# The Englisch–Englisch density: scales and limits

**The premises.** One particle of mass $m$ moves on a line, with $H=-(\hbar^2/2m)\,d^2/dx^2+v(x)$ and real $v$. Its normalised density is $n=\phi^2$, with $\phi$ positive, and smooth away from the origin. Outside a neighbourhood of the origin $\phi'$ is square integrable; inside it,

$$\phi=a+b|x|^s,\qquad a>0,\quad b\neq0,\quad s>0 .$$

Atomic units follow from $\hbar=m=1$.

**Why $T_W$ decides N-representability.** A wave function with this density is $\psi=\phi e^{i\theta}$, and $|\psi'|^2=\phi'^2+n\theta'^2$. The constrained search over $\theta$ therefore gives the von Weizsäcker energy $T_W=(\hbar^2/2m)\int\phi'^2dx$. The density is N-representable, meaning that it comes from a state of finite kinetic energy, when $T_W$ is finite. A small interval $|x|<\delta$ contributes

$$\frac{\hbar^2}{m}\,\frac{b^2s^2\,\delta^{2s-1}}{2s-1}\qquad(s>1/2),$$

and for $s\le1/2$ the integral diverges.

**What inversion gives.** For $x\ne0$ the Schrödinger equation at energy $E$ requires

$$v-E=\frac{\hbar^2}{2m}\frac{\phi''}{\phi}=\frac{\hbar^2}{2m}\,\frac{b\,s(s-1)|x|^{s-2}}{a+b|x|^s}.$$

For $s<1$ the integral of $|v-E|$ over $\varepsilon<|x|<\delta$ grows as $(\hbar^2/m)|b/a|\,s\,\varepsilon^{s-1}$ when $\varepsilon\to0$. Near the origin the potential is integrable for $s>1$, square integrable for $s>3/2$ and bounded for $s\ge2$.

**Why another state does not help.** Suppose that some $\psi$ with $|\psi|^2=n$ solves the Schrödinger equation with a locally integrable $v$. Since $\psi$ is bounded near the origin, $\psi''$ is integrable there, so $\psi'$ and $n'$ are continuous. But $n'\simeq2abs|x|^{s-1}\operatorname{sgn}x$ is unbounded for $s<1$ and jumps for $s=1$. Hence **for $1/2<s<1$ the density is N-representable, yet no locally integrable potential produces it.**

**The scales.** The dimensions of $a$ and $b$ are $\text{length}^{-1/2}$ and $\text{length}^{-1/2-s}$. The potential depends on them through $b/a$, which defines a length, an energy and a reduced distance:

$$\ell=|a/b|^{1/s},\qquad E_0=\frac{\hbar^2}{m\ell^2},\qquad y=\frac{|x|}{\ell}.$$

The scaling $n(x)\to\lambda n(\lambda x)$ sends $a\to\lambda^{1/2}a$ and $b\to\lambda^{s+1/2}b$. Thus $\ell\to\ell/\lambda$, while $E_0$ and $T_W$ gain a factor $\lambda^2$. The exponent $s$ is unchanged, so scaling cannot restore a locally integrable potential.

**Small and large $b$.** With $\sigma=\operatorname{sgn}b$,

$$v-E=\frac{E_0}{2}\,s(s-1)\,\frac{\sigma y^{s-2}}{1+\sigma y^s}.$$

The expansion parameter is $y^s=|b/a||x|^s$. For $y\ll1$,

$$v-E=\frac{\hbar^2}{2m}\frac ba\,s(s-1)|x|^{s-2}\left[1-\sigma y^s+\dots\right].$$

For $b>0$ and $y\gg1$, within the neighbourhood where the form of $\phi$ holds,

$$v-E=\frac{\hbar^2s(s-1)}{2mx^2}\left[1-y^{-s}+\dots\right],$$

whose leading term is independent of $b$. The crossover lies at $|x|=\ell$. For $b<0$, positivity of $\phi$ confines the local form to $y<1$.

**A density on the whole line.** From here on take

$$\phi=a\,e^{-y^s},\qquad a^2=\frac{2^{1/s-1}}{\ell\,\Gamma(1+1/s)} .$$

This is normalised and equals $a+b|x|^s+O(y^{2s})$ with $b=-a/\ell^s$, so the argument from $n'$ applies to it. For $x\neq0$,

$$v-E=\frac{E_0}{2}\left[s(1-s)\,y^{s-2}+s^2y^{2s-2}\right].$$

For $s<1$ the ratio of the second term to the first is $(|x|/x_c)^s$, with

$$x_c=\ell\left(\frac{1-s}{s}\right)^{1/s}.$$

The nonintegrable term dominates inside $x_c$. This length tends to $\ell$ as $s\to1/2$ and shrinks as $(1-s)\ell$ when $s\to1$.

**The kinetic energy in three limits.** The substitution $z=2y^s$ gives

$$\frac{T_W}{E_0}=s^2\,2^{2/s-3}\,\frac{\Gamma(k)}{\Gamma(1/s)},\qquad k=2-\frac1s .$$

Use $\Gamma(1+z)=z\Gamma(z)=1-\gamma z+O(z^2)$, where $\gamma$ is Euler's constant, and put $\eta=s-1/2$. Then

$$\frac{T_W}{E_0}=\begin{cases}\dfrac1{8\eta}+\dfrac54-\ln2-\gamma+O(\eta), & \eta\to0^+,\\ \dfrac12+(1-\ln2-\gamma)(s-1)+O\big((s-1)^2\big), & s\to1,\\ \dfrac s8+\dfrac{2\ln2-1+2\gamma}{8}+O(1/s), & s\to\infty .\end{cases}$$

So $T_W$ has a pole at $s=1/2$, but is smooth at $s=1$, where the potential loses integrability.

**Where the kinetic energy sits.** The fraction of $T_W$ within reduced distance $y$ of the origin is

$$f=\frac1{\Gamma(k)}\int_0^{2y^s}z^{k-1}e^{-z}dz=\frac{(2y^s)^k}{\Gamma(1+k)}\left[1-\frac{2k}{1+k}\,y^s+\dots\right].$$

Let $x_h$ be the distance at which $f=1/2$. As $s\to1/2$ the leading term gives

$$\ln\frac{x_h}{\ell}=-\frac{\ln2}{2s-1}-2(\gamma+\ln2)+O(\eta).$$

Half of the diverging energy thus collects in an exponentially small interval.

**The missing attraction.** For $1/2<s<1$ both terms of $v-E$ are positive at every $x\ne0$, whereas an eigenstate needs $\langle v-E\rangle=-T_W<0$. To find the negative part, introduce

$$w=\frac{\phi'}{\phi}=-\frac s\ell\,y^{s-1}\operatorname{sgn}x,\qquad v-E=\frac{\hbar^2}{2m}\left(w'+w^2\right),$$

and read $w'$ as the derivative of a distribution. For $1/2<s\le1$, $w$ is square integrable near the origin and bounded elsewhere. A state $\chi$ of finite norm and kinetic energy is bounded, so $w\chi$ is square integrable. Integration by parts gives

$$\langle\chi|H-E|\chi\rangle=\frac{\hbar^2}{2m}\int|\chi'-w\chi|^2dx\ge0,$$

with equality at $\chi=\phi$. The density is therefore a ground-state density of this distributional potential.

**Rounding the cusp.** For $s\le1$, replace $w$ by $w(\varepsilon)x/\varepsilon$ inside $|x|<\varepsilon$, with $u=\varepsilon/\ell<1$. The potential is now bounded, and the same identity makes the rounded $\phi$ its ground state. As $u\to0$, $\ln\phi$ changes by $O(u^s)$, while $v(0)-E=-\tfrac12E_0\,s\,u^{s-2}$ diverges. The integrals of $v-E$ over the core $|x|<\varepsilon$ and the flanks $\varepsilon<|x|<\ell$ are

$$\frac{I_{\rm core}}{E_0\ell}=-s\,u^{s-1}+\frac{s^2}{3}u^{2s-1},$$

$$\frac{I_{\rm flanks}}{E_0\ell}=s\left(u^{s-1}-1\right)+\frac{s^2\left(1-u^{2s-1}\right)}{2s-1}.$$

For $s<1$ each diverges, but the $u^{s-1}$ terms cancel in the sum:

$$\frac{I_{\rm core}+I_{\rm flanks}}{E_0\ell}=\frac{s(1-s)}{2s-1}-\frac{2s^2(2-s)}{3(2s-1)}\,u^{2s-1}.$$

The sum converges for $s>1/2$, which is also the condition for finite $T_W$.

**The limit $s=1$.** Since $|x|''=2\delta(x)$, with $\delta(x)$ the Dirac distribution, the choice $v=0$ away from the origin gives

$$v=g\,\delta(x),\qquad g=\frac{\hbar^2}{m}\frac ba=-E_0\ell,\qquad E=-\frac{E_0}{2}=-T_W .$$

In atomic units the strength is $b/a$. The rounded well with the same $E$ has $v(0)=-\tfrac12E_0(1+1/u)$ and integrated strength $I_{\rm core}+2\varepsilon E=g(1+2u/3)$.

**The order of limits.** At fixed $\ell$, keep $g=-E_0\ell$. The weight of the $w'$ term in a window $|x|<d$ is

$$G=\frac{\hbar^2}{m}w(d)=g\,s\left(\frac d\ell\right)^{s-1}=g\left[1+(s-1)\left(1+\ln\frac d\ell\right)+\dots\right].$$

Taking $s\to1$ first gives $g$ for every $d$. Taking $d\to0$ first gives $-\infty$ for $s<1$ and zero for $s>1$. The power $(d/\ell)^{s-1}$ departs from unity by a factor $e$ at the crossover

$$d_*=\ell\,e^{-1/|s-1|}.$$

For $|s-1|\ll1$, windows with $|\ln(d/\ell)|\ll1/|s-1|$ therefore contain the weight of the delta well to leading order.

**Numbers.** Model a carrier bound to a defect in a one-dimensional semiconductor channel by an assumed mass of 0.2 $m_e$ and an assumed length $\ell$ = 2 nm, so that $E_0$ = 95.2 meV. At $s=1$ the model has $b/a$ = −0.500 nm⁻¹, $g$ = −190 meV nm and $E$ = −47.6 meV. Rounding over an assumed $\varepsilon$ = 0.2 nm gives $v(0)$ = −524 meV and an integrated strength of −203 meV nm. For $s<1$, at the same $m$ and $\ell$:

| $s$ | $T_W$ (meV) | $x_h$ (nm) | $x_c$ (nm) | $d_*$ (nm) |
|---|---|---|---|---|
| 0.55 | 243 | 2.55 × 10⁻⁴ | 1.39 | 0.217 |
| 0.75 | 64.5 | 0.216 | 0.462 | 0.0366 |
| 0.9 | 51.2 | 0.511 | 0.174 | 9.08 × 10⁻⁵ |
| 0.95 | 49.1 | 0.605 | 0.0902 | 4.12 × 10⁻⁹ |

Each end of the interval $1/2<s<1$ has its own exponentially small length: $x_h$ collapses as $s\to1/2$, where $T_W$ diverges, and $d_*$ collapses as $s\to1$, where the potential becomes the delta well.

The plot below shows $x_h$, $x_c$ and $d_*$ against $s$ on a logarithmic scale, at fixed $\ell$ = 2 nm. The lengths $x_h$ and $d_*$ fall many orders of magnitude below $\ell$ at opposite ends of the interval. By contrast $x_c$, inside which the nonintegrable term dominates, starts near $\ell$ and shrinks only as $(1-s)\ell$ when $s\to1$.

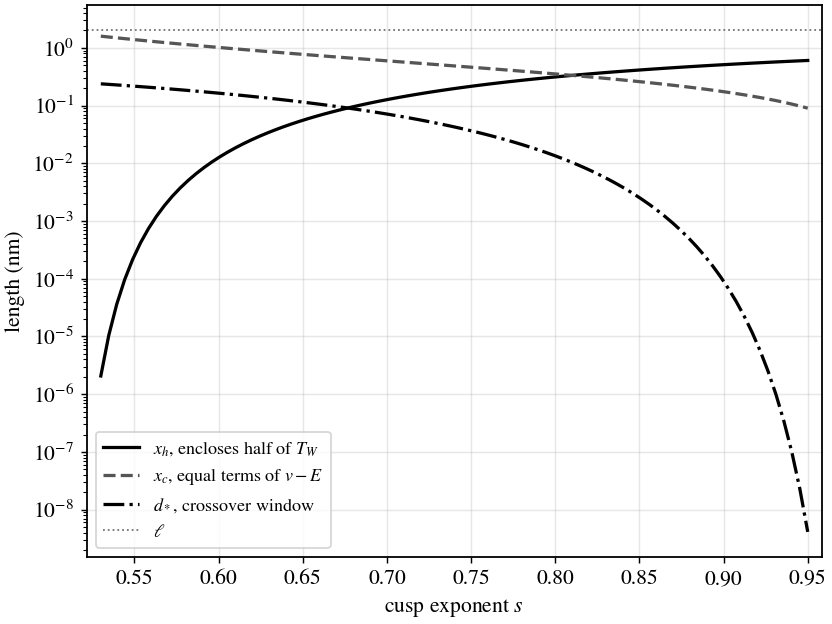

